Electron-viscosity loss of a longitudinal wave in a metal layer

1. The result and my conventions

A longitudinal sound wave travels along x through a free-electron metal. I want its loss when an electron collides many times within one wavelength. The result I derive twice is

1/Q = 4 n m vF² τ ω / (15 ρ v²).   (R)

Here n is the electron density, m the electron mass, vF the Fermi velocity, τ the relaxation time, ω the angular frequency, ρ the mass density and v the sound velocity. The mean free path is l = vF τ and the wave number is q = ω/v.

Conventions:
- The displacement is u and the strain is ε = ∂u/∂x, positive in extension, with amplitude ε0 ≪ 1.
- Complex amplitudes carry the factor exp(i(qx − ωt)). The time mean of a product of two such quantities is ½ Re(A B*).
- The lattice velocity has the amplitude V = −iωu, so |V| = v ε0.
- The electron charge is −e, with e > 0.
- Q = ωU/P. P is the mean power lost per volume, and U is twice the mean kinetic energy density: U = ½ρ|V|² = ½ρv²ε0².

Premises shared by both routes: 
- The Fermi surface is a sphere and the electrons are degenerate, kT ≪ EF. 
- The metal stays locally neutral, so the electrons have the same density and the same mean velocity as the ionic background. 
- The layer is thick compared with l, so I use the bulk electron response. 
- The loss per cycle is small, so q is taken as real. 
- The regime is ql ≪ 1.

Since ωτ = ql · v/vF, the condition ωτ ≪ 1 follows from ql ≪ 1 whenever v < vF.

2. Route A: the energy of a distorted Fermi sphere

The idea is to let the strain distort the Fermi sphere, find the energy stored in the distortion, and let collisions turn that energy into heat. I need no electric field and no wave solution.

Step A1. Strain stretches the momentum distribution.

Because ql ≪ 1, an electron sees nearly the same strain between two collisions. I can therefore treat a small region as uniformly strained, with stretch λ = 1 + ε along x. In that region the mean velocity has the gradient λ̇/λ.

Let w be an electron's x-momentum relative to the local mean flow. While the electron moves, the mean flow at its position changes, and without collisions

dw/dt = −(λ̇/λ) w + (a term equal for all electrons at that place).

The mean of w is zero by definition, and the distribution of w is uniform across the region. The common term must therefore vanish. Integration gives

w → w/λ,

while the two transverse momenta stay as they were. The sphere becomes an ellipsoid. Its volume changes by 1/λ, which is the change in density that neutrality demands.

Step A2. The energy stored in the ellipsoid.

Let pF = m vF. In the undistorted sphere each Cartesian component has the mean square pF²/5. Per unit of unstrained volume, the kinetic energy of the ellipsoid is

E_ell = (n pF²/10m) [λ⁻² + 2].

Collisions at the same density would restore a sphere of radius pF λ^(−1/3), with energy

E_sph = (n pF²/10m) · 3 λ^(−2/3).

I expand both brackets in ε:

λ⁻² + 2 = 3 − 2ε + 3ε² + …
3 λ^(−2/3) = 3 − 2ε + (5/3)ε² + …

The constant and linear terms cancel in the difference. What remains is

E_ell − E_sph = (n pF²/10m)(4/3) ε² = ½ ΔM ε²,

ΔM = 4 n m vF² / 15.   (A)

ΔM is the extra stiffness that the electrons supply when collisions have no time to act.

Step A3. Collisions remove the anisotropy.

To first order, the stretch w → w/λ moves the Fermi surface to the radius pF(1 − ε s²), where s is the cosine of the angle to x. I split this shift into two parts:

ε s² = ε/3 + ε(s² − 1/3).

The first part is the isotropic change that belongs to the new density, and collisions leave it alone. The second has zero angular mean and decays. With A for the amplitude of this second part, the surface is at pF[1 − ε/3 − A(s² − 1/3)], and

dA/dt = dε/dt − A/τ.

The first term is the stretching of step A1, and the second is the relaxation.

At any density the sphere is the state of lowest kinetic energy, so the energy has no term linear in A. To second order the excess energy is therefore ½ΔM A². Its coefficient is fixed by the collisionless case A = ε, which is equation (A).

Step A4. The heat produced.

I multiply the equation for A by ΔM A:

ΔM A dε/dt = d(½ΔM A²)/dt + ΔM A²/τ.

The left side is the power that the strain puts into the distortion. The first term on the right is stored energy, which returns to its starting value after each period. The second is heat.

For ε = ε0 cos ωt the periodic solution is

A = ε0 [ω²τ² cos ωt − ωτ sin ωt] / (1 + ω²τ²),

and the mean of A² is ½ε0² ω²τ²/(1 + ω²τ²). Hence

P = ½ ΔM ε0² ω²τ / (1 + ω²τ²).

The isotropic energy E_sph depends on the instantaneous strain alone. It goes up and down reversibly and adds nothing to P.

Step A5. The quality factor.

Dividing P by ωU, with U = ½ρv²ε0², gives

1/Q = (ΔM/ρv²) · ωτ/(1 + ω²τ²).

For ωτ ≪ 1 the denominator goes to 1, and equation (A) turns this into (R).

The same answer can be read as a viscosity. At ωτ ≪ 1 the power is P = ½(ΔM τ)ω²ε0², so ΔM τ multiplies the square of the strain rate. An isotropic fluid without bulk viscosity has the coefficient 4η/3 in that place. The electron gas therefore has η = n m vF² τ/5.

3. Route B: the kinetic equation with its electric field

Now I keep the wave's full spatial variation, solve for the electrons at arbitrary ql, and find the force with which they act on the lattice. The small-ql limit comes last. Neither the stored energy nor the relaxing variable A of route A is used.

Step B1. The linearised equation.

I write the distribution as f = f0 + (−∂f0/∂E)ψ, where E is the electron energy and ψ depends on direction over the Fermi surface. The wave produces an electric field of amplitude 𝓔 along x.

Collisions drive the electrons towards equilibrium with the moving lattice at the local density. That equilibrium has ψ = m v_x V + δμ, where δμ is the shift in chemical potential that belongs to the density change δn. The kinetic equation is then

(−iω + iq v_x)ψ + e𝓔 v_x = −(ψ − m v_x V − δμ)/τ.

With v_x = vF s, and the abbreviations

κ = ql,  b = 1 − iωτ,  K = mV − e𝓔τ,

its solution is

ψ = (K vF s + δμ)/(b + iκs).

Step B2. Neutrality fixes the field.

The density of states at the Fermi level, both spins included, is 3n/(2EF) = 3n/(m vF²). Continuity of the ionic background gives δn = n qV/ω, and therefore

δμ = m vF² qV/(3ω).

The electrons must carry this same δn, so the angular mean of ψ must equal δμ. With angular brackets for the mean over s from −1 to 1, I define

I0 = ⟨1/(b + iκs)⟩ = (1/κ) arctan(κ/b),
I1 = ⟨s/(b + iκs)⟩ = (1 − bI0)/(iκ).

The neutrality condition becomes K vF I1 + δμ I0 = δμ, which gives

K/(mV) = (κ/3ωτ)(1 − I0)/I1.

Inserting I1 and b and separating terms, I find

K/(mV) = iκ²/(3ωτ) + S,  S = κ² I0 / [3(1 − bI0)].

The first term is imaginary. It is the electron gas pressure, a force opposite to the displacement, and it does no net work over a cycle.

Step B3. The force on the lattice.

Two forces could act on the ions: the field, and the momentum handed over in collisions. The second is

(m/τ)(electron current − nV),

with the current counted in particles. Averaging the kinetic equation over angle gives the continuity equation for the electrons. Since their δn equals that of the ions, their current is nV. The collision force is therefore zero.

The field force per volume is n e𝓔, and by the definition of K

e𝓔 = (mV − K)/τ.

The mean power that the lattice loses is

P = −½ Re(n e𝓔 V*) = (n m |V|²/2τ)(Re S − 1).

Step B4. The loss at arbitrary ql.

Dividing by ωU = ½ωρ|V|² gives

1/Q = (n m/ρωτ)(Re S − 1).   (B)

With y = κ/b, the quantity S takes the form

S = b G(y),  G(y) = y² arctan y / [3(y − arctan y)].

Step B5. The limit of small ql.

The series arctan y = y − y³/3 + y⁵/5 − … gives

y² arctan y = y³(1 − y²/3 + …),
3(y − arctan y) = y³(1 − 3y²/5 + …).

The ratio is

G = 1 + (3/5 − 1/3)y² + … = 1 + (4/15)y² + …

Therefore S = b + 4κ²/(15b) + …. The real part of b is 1, which cancels the −1 in (B). The real part of 1/b is 1/(1 + ω²τ²). What remains is

Re S − 1 = (4/15) q² vF² τ² / (1 + ω²τ²).

Inserted in (B), with q = ω/v, this gives

1/Q = [4 n m vF² τ ω/(15ρv²)] / (1 + ω²τ²).

This is the same expression as in step A5, frequency factor included, and for ωτ ≪ 1 it is (R).

Step B6. The next term.

Carrying the series one order further at ωτ → 0 gives

G = 1 + (4/15)κ² − (12/175)κ⁴ + …

Relative to (R), the loss is thus lower by the fraction (9/35)(ql)². This tells me how small ql has to be for a wanted accuracy.

4. What each route assumes

Route A assumes from the start that the strain is uniform over a mean free path. It cannot give the correction in (ql)². It needs one relaxation time, that of the distortion s² − 1/3, and it makes no statement about how fast a current decays. It also needs the mean electron velocity to follow the lattice, but it does not ask which force ensures this.

Route B assumes one relaxation time for every angular part of the distribution apart from the conserved density. It also assumes that collisions lead to equilibrium in the frame of the moving lattice. In return it holds at arbitrary ql within the shared premises on the metal, and it names the force that takes energy from the wave: the electric field that keeps the metal neutral.

The routes share the spherical Fermi surface, degeneracy, neutrality and the bulk response. Their agreement tests the algebra and the factor 4/15. It does not test those shared premises.

5. An aluminium electrode at 1 GHz

I take a wave along [100] of an aluminium crystal at 1 GHz and 300 K. In a cubic crystal ρv² = C11 for this direction, so the elastic constant is all that (R) needs from the lattice. The compiled room-temperature value is C11 = 106.75 GPa (Blaschke).

The electron data are those of a model: an assumed density n = 1.8 × 10²⁹ m⁻³ and an assumed relaxation time τ = 8 fs. To find v separately I also assume ρ = 2700 kg/m³. The numbers below are the model's.

The free-electron relation vF = (ħ/m)(3π²n)^(1/3) gives:

vF = 2.02 × 10⁶ m/s
EF = 11.6 eV
l = 16.2 nm
v = 6290 m/s

The conditions of the regime:

ql = 0.0162
ωτ = 5.03 × 10⁻⁵
kT/EF = 0.00222

All three are well below 1. By step B6, the finite ql lowers the loss by the fraction 6.7 × 10⁻⁵.

The loss itself:

ΔM = 179 GPa
1/Q = 8.42 × 10⁻⁵
Q = 1.19 × 10⁴

In this model ΔM is larger than C11. The loss is small because ωτ is small: the distortion of the Fermi sphere decays long before the strain reverses.

For a travelling wave, energy balance over a length dx gives dU/dx = −P/v. The energy falls as exp(−αx) with

α = ω/(vQ) = 84.1 m⁻¹,

and the amplitude falls at half that rate.

The crystal direction enters through ρv² alone, because the electron part is isotropic. Along [111] the longitudinal modulus is (C11 + 2C12 + 4C44)/3. With C12 = 60.41 GPa and C44 = 28.34 GPa (Blaschke, room temperature) it is 114 GPa, and the model gives 1/Q = 7.91 × 10⁻⁵. A layer with its [111] axis along the wave loses a smaller fraction per cycle than one with [100].

6. What follows for a resonator

Frequency. At fixed τ, 1/Q grows in proportion to ω, so the product of Q and the frequency f does not depend on frequency while ql ≪ 1:

Q f = 15ρv²/(8π n m vF² τ) = 1.19 × 10¹³ Hz for the [100] model.

Up to what frequency can (R) be trusted in this model? The plot compares (R) with equation (B), taken at b = 1 because ωτ ≪ 1, for fixed n = 1.8 × 10²⁹ m⁻³, τ = 8 fs, ρ = 2700 kg/m³ and C11 = 106.75 GPa. The curves run together at low frequency and separate visibly around ql = 1, at 61.9 GHz; beyond it the loss from (B) levels off while (R) keeps rising in proportion to f.

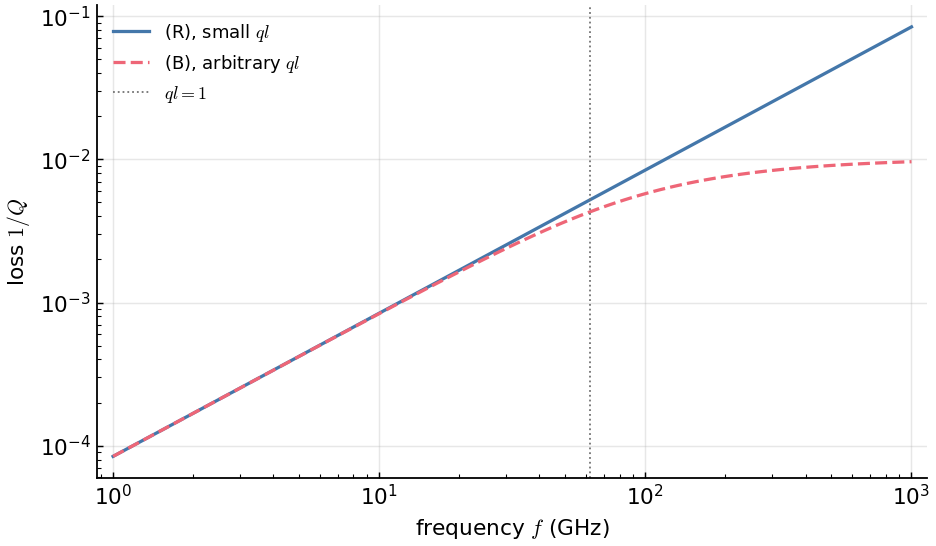

Purity. At fixed n and ρv², 1/Q is proportional to τ. If the scattering rates of phonons and impurities add, removing impurities lengthens τ and raises the loss, as long as ql stays small. The reverse case as a number: I add impurities with an assumed scattering time of 24 fs to the model above. The relaxation time drops to 6 fs, and 1/Q drops to 6.31 × 10⁻⁵, which is 0.750 of its former value. Longer free flight lets the Fermi sphere distort further before a collision resets it, and the heat per cycle rises with that distortion.

Conductivity. If the distortion and the current decay with the same τ, then σ = n e²τ/m, and τ can be eliminated:

1/Q = 4 m² vF² σ ω/(15 e² ρ v²).

At given n and ρv², the better conductor is then the lossier acoustic layer.

Share of the stack. In a standing wave the metal's peak strain energy density is ½ρv²ε0², the same expression as U. The ratio of lost energy to peak strain energy is therefore the same wherever the metal is strained. If the metal holds a fraction p of the resonator's total strain energy, its contribution to the resonator's loss is p/Q. For an assumed p = 0.1 and the [100] model this is 8.42 × 10⁻⁶, which by itself would limit the resonator to a quality factor of 1.19 × 10⁵.